# Charge separations for Slater s and p orbitals

## Statement and conventions

In the multipole scheme of MNDO, which PM6 retains, a product of two orbitals on one atom is replaced by a few point charges. The distances of these charges from the nucleus follow from the orbital exponents. For s and p Slater orbitals with the same principal quantum number $n\ge 2$ and exponents $\zeta_s$, $\zeta_p$,

$$
D_1=\frac{(2n+1)\,(4\zeta_s\zeta_p)^{n+1/2}}{\sqrt3\,(\zeta_s+\zeta_p)^{2n+2}},\qquad
D_2=\frac{1}{\zeta_p}\sqrt{\frac{4n^2+6n+2}{20}} .
$$

Lengths are in bohr and exponents in inverse bohr. Orbital products are treated as positive charge densities; the electron's sign multiplies the density and its point charges alike. The potential of a unit charge is $1/r$. The orbitals are

$$
s=\frac{R_s(r)}{\sqrt{4\pi}},\qquad p_z=\sqrt{\frac{3}{4\pi}}\,R_p(r)\cos\theta,\qquad
R_i=N_i\,r^{n-1}e^{-\zeta_i r},\qquad N_i=\frac{(2\zeta_i)^{n+1/2}}{\sqrt{(2n)!}} .
$$

The factor $N_i$ gives $\int_0^\infty R_i^2r^2\,dr=1$. The point charges lie on the $z$ axis, with the nucleus at the origin:

| Product | Point charges |
|---|---|
| $s\,p_z$ | $+\tfrac12$ at $z=D_1$, $-\tfrac12$ at $z=-D_1$ |
| $p_z\,p_z$ | $+1$ at the origin, plus a linear quadrupole: $+\tfrac14$ at $z=\pm2D_2$, $-\tfrac12$ at the origin |

The factor 2 in the position $\pm 2D_2$ belongs to the definition of $D_2$. The matching condition is that density and point charges have the same dipole potential for $s\,p_z$, and the same monopole and quadrupole potentials for $p_z\,p_z$.

## First derivation: multipole moments in real space

### The moments to be matched

For a density $\rho$ symmetric about the $z$ axis, the Laplace expansion of $1/|\mathbf R-\mathbf r|$ gives the multipole potential at distance $R$ and polar angle $\Theta$,

$$
V(R,\Theta)=\sum_{l}\frac{M_l}{R^{l+1}}P_l(\cos\Theta),\qquad
M_l=\int\rho(\mathbf r)\,r^lP_l(\cos\theta)\,d^3r .
$$

Here the radial integrals have been extended to infinity. The terms this changes come from the region $r>R$, where the density carries a decaying exponential; for $s\,p_z$ they are evaluated below. Equal potentials of order $l$ require equal $M_l$.

### The dipole separation

The product $s\,p_z$ equals $\sqrt3\,R_sR_p\cos\theta/(4\pi)$. Since $\cos\theta=P_1$, its one nonzero moment is $M_1$. The average of $\cos^2\theta$ over the sphere is $1/3$, so

$$
M_1=\sqrt3\cdot\frac13\int_0^\infty R_sR_p\,r^3\,dr
=\frac{N_sN_p}{\sqrt3}\int_0^\infty r^{2n+1}e^{-(\zeta_s+\zeta_p)r}\,dr .
$$

The radial integral is $(2n+1)!/(\zeta_s+\zeta_p)^{2n+2}$, and $N_sN_p=(4\zeta_s\zeta_p)^{n+1/2}/(2n)!$. Hence

$$
M_1=\frac{(2n+1)(4\zeta_s\zeta_p)^{n+1/2}}{\sqrt3\,(\zeta_s+\zeta_p)^{2n+2}} .
$$

The two point charges have the moment $\tfrac12D_1+(-\tfrac12)(-D_1)=D_1$. Equating the moments gives the stated $D_1$.

### The quadrupole separation

The product $p_z\,p_z$ equals $3R_p^2\cos^2\theta/(4\pi)$. With $3\cos^2\theta=1+2P_2(\cos\theta)$ it contains a monopole and a quadrupole. The monopole moment is 1, which the unit charge at the origin reproduces. The average of $P_2^2$ over the sphere is $1/5$, so

$$
M_2=\frac25\langle r^2\rangle_p,\qquad
\langle r^2\rangle_p=\int_0^\infty R_p^2r^4\,dr
=\frac{(2\zeta_p)^{2n+1}}{(2n)!}\,\frac{(2n+2)!}{(2\zeta_p)^{2n+3}}
=\frac{(2n+1)(2n+2)}{4\zeta_p^2}.
$$

The linear quadrupole has zero total charge and the second moment

$$
2\cdot\tfrac14(2D_2)^2=2D_2^2 .
$$

Therefore

$$
D_2^2=\frac{\langle r^2\rangle_p}{5}=\frac{(2n+1)(2n+2)}{20\,\zeta_p^2}
=\frac{4n^2+6n+2}{20\,\zeta_p^2},
$$

and the positive root is the stated $D_2$.

## Second derivation: form factors at small wave vector

### What has to agree

The form factor of a density and its potential are

$$
F(\mathbf k)=\int\rho(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}\,d^3r,\qquad
V(\mathbf r)=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi F(\mathbf k)}{k^2}\,e^{i\mathbf k\cdot\mathbf r}.
$$

A term $-id\,k_z$ in $F$ becomes $-d\,\partial_z(1/r)=dz/r^3$, a dipole potential. A term $-q\,k_z^2$ becomes $q\,\partial_z^2(1/r)=q(3z^2-r^2)/r^5$ away from the origin, a quadrupole potential. A term $c\,k^2$ becomes $4\pi c\,\delta(\mathbf r)$ and vanishes away from the origin. Thus the dipole condition compares the coefficients of $k_z$. The quadrupole condition compares the coefficients of $k_z^2$ after any multiple of $k^2$ has been set aside.

For the point charges,

$$
F_{sp}^{\rm pt}=\tfrac12\left(e^{-ik_zD_1}-e^{ik_zD_1}\right)=-ik_zD_1+O(k^3),
$$

$$
F_{pp}^{\rm pt}=1+\tfrac12\left[\cos(2k_zD_2)-1\right]=1-k_z^2D_2^2+O(k^4).
$$

### One generating function

The angular part of the Fourier integral of $e^{-\sigma r}/r$ gives $4\pi\sin(kr)/(kr)$, so that

$$
G(\mathbf k,\sigma)=\int\frac{e^{-\sigma r}}{r}e^{-i\mathbf k\cdot\mathbf r}\,d^3r
=\frac{4\pi}{k}\int_0^\infty e^{-\sigma r}\sin(kr)\,dr=\frac{4\pi}{\sigma^2+k^2}.
$$

For $k<\sigma$ this has the expansion

$$
G=4\pi\left(\frac1{\sigma^2}-\frac{k^2}{\sigma^4}+\frac{k^4}{\sigma^6}-\dots\right).
$$

Under the integral, $-\partial_\sigma$ supplies a factor $r$ and $i\,\partial_{k_z}$ supplies a factor $z$. Both Slater products can therefore be generated by differentiating $G$. During differentiation $\sigma$ is an independent variable and the normalisation factors are constants.

### The dipole separation

Since $\cos\theta=z/r$,

$$
s\,p_z=\frac{\sqrt3}{4\pi}N_sN_p\,z\,r^{2n-3}e^{-\sigma r},\qquad \sigma=\zeta_s+\zeta_p .
$$

The power $r^{2n-3}$ arises from $e^{-\sigma r}/r$ by $2n-2$ derivatives. Hence

$$
F_{sp}=\frac{\sqrt3}{4\pi}N_sN_p\;i\,\partial_{k_z}(-\partial_\sigma)^{2n-2}G .
$$

To first order in $\mathbf k$, $i\,\partial_{k_z}G=-8\pi i\,k_z\sigma^{-4}$. Repeated differentiation gives

$$
(-\partial_\sigma)^{2n-2}\sigma^{-4}=\frac{(2n+1)!}{3!\,\sigma^{2n+2}} .
$$

It follows that

$$
F_{sp}=-ik_z\,\frac{N_sN_p}{\sqrt3}\,\frac{(2n+1)!}{\sigma^{2n+2}}+O(k^3).
$$

Comparison with $-ik_zD_1$, followed by insertion of $N_sN_p$, yields the stated $D_1$.

### The quadrupole separation

Now

$$
p_z\,p_z=\frac{3}{4\pi}N_p^2\,z^2r^{2n-4}e^{-\sigma r},\qquad \sigma=2\zeta_p,\qquad N_p^2=\frac{\sigma^{2n+1}}{(2n)!},
$$

and therefore

$$
F_{pp}=\frac{3}{4\pi}N_p^2\,(-\partial_{k_z}^2)(-\partial_\sigma)^{2n-3}G .
$$

With $\partial_{k_z}^2k^2=2$ and $\partial_{k_z}^2k^4=4k^2+8k_z^2$,

$$
-\partial_{k_z}^2G=4\pi\left[\frac{2}{\sigma^4}-\frac{4k^2+8k_z^2}{\sigma^6}\right]+O(k^4).
$$

The remaining derivatives are

$$
(-\partial_\sigma)^{2n-3}\sigma^{-4}=\frac{(2n)!}{3!\,\sigma^{2n+1}},\qquad
(-\partial_\sigma)^{2n-3}\sigma^{-6}=\frac{(2n+2)!}{5!\,\sigma^{2n+3}} .
$$

Inserting them gives

$$
F_{pp}=1-\frac{(2n+1)(2n+2)}{10\,\sigma^2}\,k^2-\frac{(2n+1)(2n+2)}{5\,\sigma^2}\,k_z^2+O(k^4).
$$

The leading 1 is the monopole. The $k^2$ term has no potential away from the origin. The $k_z^2$ term must equal $-k_z^2D_2^2$, so $D_2^2=(2n+1)(2n+2)/(5\sigma^2)$. With $\sigma=2\zeta_p$ this is the stated $D_2$.

## Consequences

**Overlap form.** The radial overlap is

$$
S=\int_0^\infty R_sR_p\,r^2\,dr=\left[\frac{2\sqrt{\zeta_s\zeta_p}}{\zeta_s+\zeta_p}\right]^{2n+1},
\qquad\text{so that}\qquad D_1=\frac{(2n+1)\,S}{\sqrt3\,(\zeta_s+\zeta_p)} .
$$

For equal exponents $S=1$, and

$$
\frac{D_2}{D_1}=\sqrt{\frac{6(n+1)}{5(2n+1)}} .
$$

**Largest dipole at fixed $\zeta_p$.** The logarithmic derivative is

$$
\frac{\partial\ln D_1}{\partial\zeta_s}=\frac{n+\frac12}{\zeta_s}-\frac{2n+2}{\zeta_s+\zeta_p}.
$$

It changes from positive to negative at $\zeta_s=\zeta_p(2n+1)/(2n+3)$, where $D_1$ has its maximum.

**The product $p_xp_y$.** Its moment $\int xy\,p_xp_y\,d^3r$ is $\langle r^2\rangle_p/5=D_2^2$. Charges $+\tfrac14$ at $(D_2,D_2)$ and $(-D_2,-D_2)$, with $-\tfrac14$ at $(D_2,-D_2)$ and $(-D_2,D_2)$, have the same moment. The same $D_2$ thus serves this square quadrupole.

## A model bismuth atom

For the valence shell of bismuth $n=6$. Take the assumed exponents $\zeta_s=$ 2.6 and $\zeta_p=$ 2.2 inverse bohr; they are round model values, not the PM6 parameters. The radial overlap is then $S=$ 0.9557, and the separations are:

| Quantity | bohr | Å |
|---|---|---|
| $D_1$ | 1.494 | 0.7908 |
| $D_2$ | 1.371 | 0.7256 |

These lengths can be set against a distance in the crystal. Two bismuth atoms related by the hexagonal lattice translation $a$ are 4.533 Å apart (compiled low-temperature value, Cucka–Barrett, listed by Arnaud 2016). On the axis at $R=a$, the potentials of the dipole pair and the linear quadrupole are

$$
V_1=\frac{D_1}{R^2-D_1^2},\qquad V_2=\frac{2D_2^2}{R\,(R^2-4D_2^2)} .
$$

They exceed the point-dipole value $D_1/R^2$ and the point-quadrupole value $2D_2^2/R^3$ by 3.14 and 11.4 percent.

For $s\,p_z$ this excess can be compared with the Slater density itself. Keeping the finite limits in the Laplace expansion gives its potential on the axis,

$$
V_{sp}(R)=\frac1{\sqrt3}\left[\frac1{R^2}\int_0^RR_sR_p\,r^3\,dr+R\int_R^\infty R_sR_p\,dr\right]
=\frac{D_1}{R^2}(1-\delta),
$$

$$
\delta=\frac{\Gamma(2n+2,x)-x^3\,\Gamma(2n-1,x)}{(2n+1)!},\qquad x=(\zeta_s+\zeta_p)R,
$$

where $\Gamma(m,x)=\int_x^\infty t^{m-1}e^{-t}\,dt$. At $R=a$ the model has $\delta=$ 2.8 × 10⁻⁸, smaller than the relative excess of the charge pair. The excess therefore comes from the higher moments of the two separated charges: $s\,p_z$ has a dipole moment alone, whereas the pair also has the octupole moment $D_1^3$.

The distance $R$ on the axis is varied in the plot of the two $s\,p_z$ potentials, each divided by the point-dipole value $D_1/R^2$, with $n=6$, $\zeta_s=$ 2.6 and $\zeta_p=$ 2.2 inverse bohr held fixed. Toward short distances the charge pair rises above the point dipole, while the Slater density falls below it. At $R=a$ the density's curve has merged with the point-dipole line, and the pair still lies slightly above it.

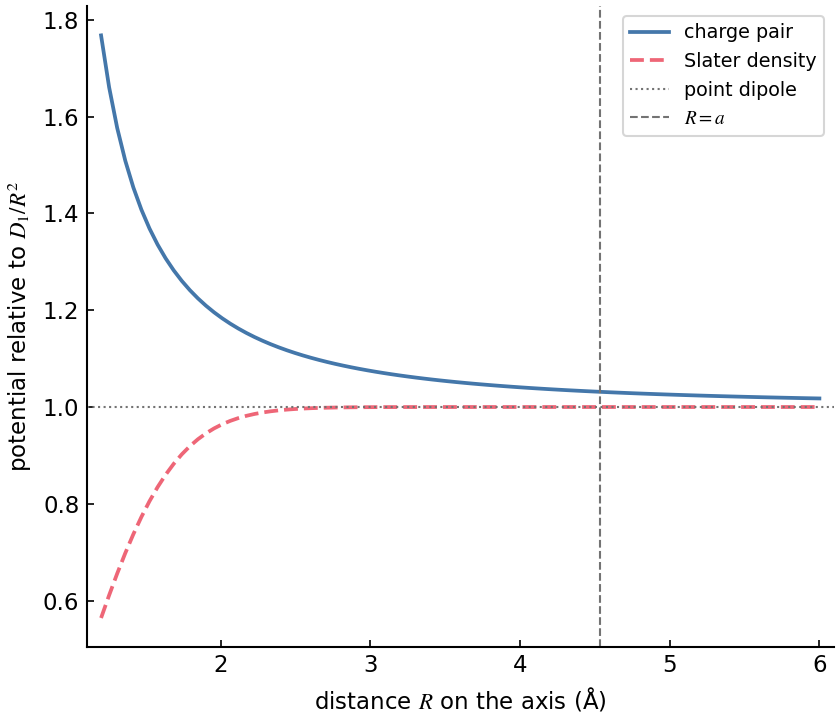

## What each route assumes

Both routes assume real s and p orbitals on one centre, one Slater exponent per orbital, a common $n$, and the charges and symmetric positions in the table. Both match the lowest moments that distinguish the products, not the full potential at finite distance.

The real-space route assumes the Laplace expansion, the orthogonality of Legendre polynomials and convergent radial integrals. Its integrals also hold for noninteger $n\ge2$ when each factorial $m!$ is read as $\Gamma(m+1)$.

For $n\ge2$ the form-factor route assumes that $2n$ is an integer, because $2n-2$ and $2n-3$ count derivatives. It also assumes that differentiation may be taken through the Fourier integral, which the exponential decay permits, and that $k<\sigma$ in the expansion. It needs neither the moments $M_l$ nor the radial integrals of the first route: the separation of $k_z^2$ from $k^2$ takes the place of the projection on $P_2$.